# Lateral stiffness of a folded-beam suspension in nickel

## Problem

An electroplated nickel shuttle hangs on four folded legs. Each leg has two equal parallel beams: one runs from an anchor to a truss, the other runs back from the truss to the shuttle. Every beam has length $L=$ 500 µm, in-plane width $w=$ 5 µm and out-of-plane thickness $h=$ 20 µm. The shuttle moves in the plane, at right angles to the beams. A force $F=$ 10⁻⁵ N acts on it in that direction, along the mirror line of the suspension.

The metal is modelled as a dense polycrystal without texture, whose grains have the elastic constants of bulk nickel at room temperature: $C_{11}=$ 248.1 GPa, $C_{12}=$ 154.9 GPa and $C_{44}=$ 124.2 GPa (compiled values, listed by D. N. Blaschke). Its shear modulus is taken as the arithmetic mean of the Voigt and Reuss bounds.

Find

1. the lateral stiffness $k$;
2. the displacements of shuttle and truss;
3. the largest bending stress;
4. the stiffness if all eight beams are wider by $\Delta=$ 0.2 µm.

**Premises.** Anchors, trusses and shuttle are rigid. The beams are free of residual stress and obey linear Euler–Bernoulli theory, with small slopes, no shear deformation and stress-free side faces. The load lies in the mid-plane.

**Axes.** The shuttle moves along $x$, the undeflected beams lie along $y$, and $z$ is normal to the chip. In one leg the anchor and the shuttle joint are at $y=0$, and the truss joints are at $y=L$. The legs on the opposite side are mirror images.

## Solution, with comments line by line

> **Line 1.** $I = h w^3/12$

**Which side is cubed?** The beam bends in the $xy$ plane, so distances from the neutral plane are measured across the width:

$$I=\int_{-w/2}^{w/2} h\,x^2\,dx=\frac{h w^3}{12}.$$

Here $I=$ 2.08 × 10⁻²² m⁴. The thickness $h$ enters to the first power, since it measures how much material bends side by side.

> **Line 2.** All four legs receive the same displacement $X$.

**Why does the shuttle not turn?** Reflection in the line of the force maps the suspension and its load onto themselves. The linear equilibrium of this stable structure is unique, so its solution equals its own mirror image. An in-plane rotation or a displacement along $y$ would change sign under the reflection, and both therefore vanish. What remains is a translation $X$ along $x$, shared by all four shuttle joints.

> **Line 3.** Each beam is guided: its ends shift sideways without turning.

**Who guides the truss?** The anchor and the shuttle fix the slope at $y=0$. The truss floats, so its slope has to be found. Let it move by $u$ along $x$ and let its joints take the slope $\theta=dx/dy$.

No load acts between the ends of a beam, so its deflection is a cubic. For a lower end displaced by $a$ with zero slope, and with $r=u-a$ and $\eta=y/L$,

$$v=a+r(3\eta^2-2\eta^3)+L\theta(\eta^3-\eta^2).$$

Its bending energy is

$$\frac{EI}{2}\int_0^L (v'')^2dy=\frac{EI}{L^3}\left(6r^2-6Lr\theta+2L^2\theta^2\right).$$

The anchor beam has $a=0$ and the shuttle beam has $a=X$. Adding the two energies and completing the squares gives

$$U_{\rm leg}=\frac{EI}{L^3}\left[3X^2+12\left(u-\frac X2-\frac{L\theta}{2}\right)^2+L^2\theta^2\right].$$

At fixed $X$ the minimum lies at $\theta=0$ and $u=X/2$. The truss keeps its orientation because the two equal beams load it with opposite moments. Guidance is thus a result of the equal beams.

**Does axial compliance spoil this?** A turn of the truss would also stretch one beam and compress the other. That adds an energy which is never negative and which vanishes at $\theta=0$ without axial displacement. The minimum stays where it was.

**May two legs share one truss?** Each leg separately asks for $u=X/2$ and $\theta=0$. A shared rigid truss can meet both requests at once, so sharing leaves the stiffness unchanged.

> **Line 4.** $k_{\rm leg}=6EI/L^3$

**Why do two beams give less than one?** At the minimum the energy is $3EIX^2/L^3$. Setting it equal to $\tfrac12k_{\rm leg}X^2$ gives $6EI/L^3$.

The same follows from forces. One guided beam with end shift $\delta$ has the stiffness $12EI/L^3$. Both beams of a leg carry the same lateral force, and their shifts add to $X$. They act in series:

$$\frac1{k_{\rm leg}}=\frac{L^3}{12EI}+\frac{L^3}{12EI}=\frac{L^3}{6EI}.$$

> **Line 5.** $k=24EI/L^3=2Ehw^3/L^3$

**Where does 24 come from?** The four legs share the displacement $X$, and their forces add. They act in parallel, so

$$k=4k_{\rm leg}=\frac{24EI}{L^3}=\frac{24E}{L^3}\,\frac{hw^3}{12}=\frac{2Ehw^3}{L^3}.$$

Counting eight guided beams in parallel would give $96EI/L^3$, four times too much: it would assign the full $X$ to beams that each receive $X/2$, and their energy goes with the square of the shift.

> **Line 6.** Insert $E$ for nickel.

**Which $E$, when the data list three constants?** A cubic grain has the bulk modulus

$$\kappa=\frac{C_{11}+2C_{12}}3,$$

which does not depend on its orientation. Here $\kappa=$ 186 GPa.

For changes of shape, there are five independent traceless strains. With tensor shear strains, the ratio of stress to strain is $C_{11}-C_{12}$ for two of them and $2C_{44}$ for three. An average over all orientations is isotropic, so it has one common ratio $2G$; the average also preserves the sum over the five strains. Averaging stiffnesses gives the Voigt value, and averaging compliances gives the Reuss value:

$$G_V=\frac{C_{11}-C_{12}+3C_{44}}5,\qquad \frac5{G_R}=\frac4{C_{11}-C_{12}}+\frac3{C_{44}}.$$

They are $G_V=$ 93.2 GPa and $G_R=$ 74.5 GPa. By the minimum-energy theorems they bound the shear modulus of a bonded, statistically isotropic aggregate of many grains. The mean is $G=$ 83.9 GPa.

The side faces of the beam are free of stress, so bending calls for Young's modulus

$$E=\frac{9\kappa G}{3\kappa+G},$$

which gives $E=$ 219 GPa for the model.

> **Line 7.** The stiffness in numbers.

**Do the units close?** In SI units,

- $E=$ 2.19 × 10¹¹ N/m²
- $h=$ 2.00 × 10⁻⁵ m
- $w=$ 5.00 × 10⁻⁶ m
- $L=$ 5.00 × 10⁻⁴ m

The combination $Ehw^3/L^3$ has the unit (N/m²)·m·m³/m³ = N/m, as a stiffness must. The result is

**$k=$ 8.75 N/m.**

**How far does the choice of mean matter?** Young's modulus rises with $G$ at fixed $\kappa$, since $\partial E/\partial G=\frac13(E/G)^2>0$. The Reuss and Voigt values therefore bound the stiffness too: 7.89 N/m $\le k\le$ 9.58 N/m for this model.

> **Line 8.** $X=F/k$

**How far does each part travel?** The shuttle moves by

$X=$ (10⁻⁵ N)/(8.75 N/m) $=$ **1.14 µm**,

and each truss by $X/2=$ **0.572 µm**.

For a guided beam with end shift $\delta=X/2$, the slope is greatest at mid-length and equals $3\delta/(2L)=$ 0.00171. This is below 1/100, in keeping with the premise of small slopes.

Both curves run flat into the truss at $X/2$, one rising from the anchor and the other falling from the shuttle. They show the displacement of the two beams of one leg along their length, for $F=$ 10⁻⁵ N, $L=$ 500 µm, $w=$ 5 µm, $h=$ 20 µm and $E=$ 219 GPa. Each beam is steepest at mid-length and has zero slope at both ends.

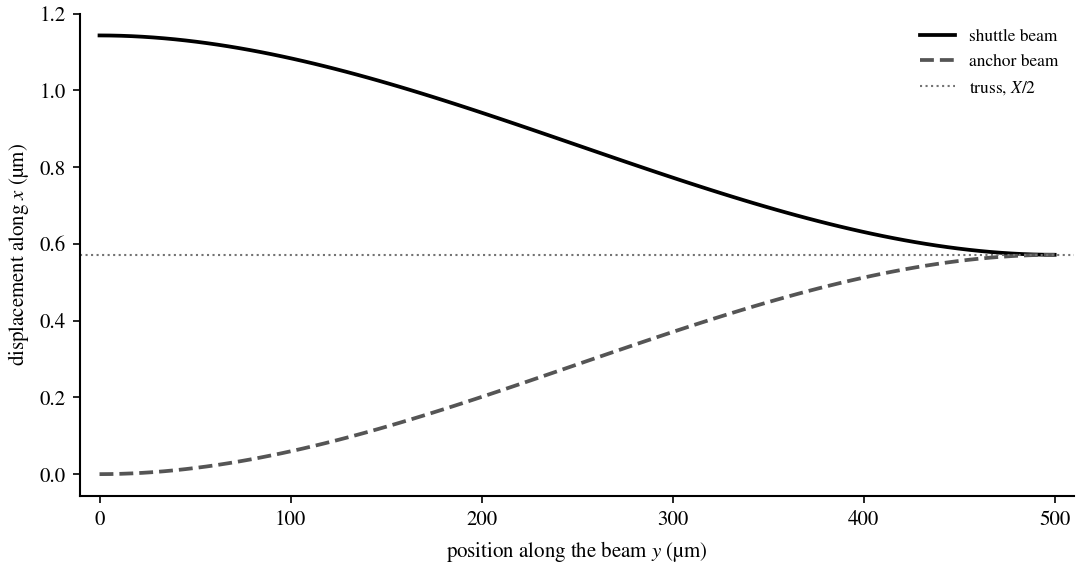

**Does the energy balance?** Each beam stores $6EI\delta^2/L^3$. Eight beams store

$$8\,\frac{6EI}{L^3}\left(\frac X2\right)^2=\frac{12EIX^2}{L^3}=\frac12kX^2.$$

This equals the work $FX/2=$ 5.72 × 10⁻¹² J of a slowly applied force. The factor 24 has thus been reached by energy as well as by forces.

> **Line 9.** The beams bend without being stretched.

**What happens to their projected length?** A beam of constant arc length becomes shorter along $y$ when it bends. To second order in the slope,

$$s=\int_0^L\frac{(v')^2}{2}\,dy=\frac{3\delta^2}{5L}.$$

With $\delta=X/2$ this is 0.392 nm. The truss joint of the anchor beam moves from $y=L$ to $y=L-s$. The shuttle beam has the same projected length $L-s$, so its other end stays at $y=0$. The fold thus absorbs the shortening by moving the truss, and to this order neither beam needs an axial force. A beam whose ends were held at the fixed distance $L$ along $y$ would have to stretch by $s$ to take the same shape.

> **Line 10.** $\sigma_{\max}=3FL/(4hw^2)$

**Why does the modulus drop out?** The curvature is greatest at the beam ends, where $|v''|=6\delta/L^2$. At the surface, a distance $w/2$ from the neutral plane,

$$\sigma_{\max}=E\,\frac w2\,\frac{6\delta}{L^2}=\frac{3Ew\delta}{L^2}.$$

The shift under load is $\delta=F/(2k)=FL^3/(4Ehw^3)$. Hence

$$\sigma_{\max}=\frac{3FL}{4hw^2}.$$

At a given force, a stiffer metal bends less in the same ratio in which its stress per strain is higher. The unit is N·m/m³ = N/m², and the value is **$\sigma_{\max}=$ 7.50 MPa**. This is the nominal beam stress, without any local concentration at the corners.

> **Line 11.** A wider beam: $k'/k=(1+\Delta/w)^3$

**Why not simply $3\Delta/w$?** That is the first term of the relative change:

$$\frac{k'}k-1=3\frac\Delta w+3\left(\frac\Delta w\right)^2+\left(\frac\Delta w\right)^3.$$

With $\Delta=$ 0.2 µm and $w=$ 5 µm, the first term gives 12 percent, and the full expression gives 12.5 percent. The stiffness becomes **$k'=$ 9.84 N/m**.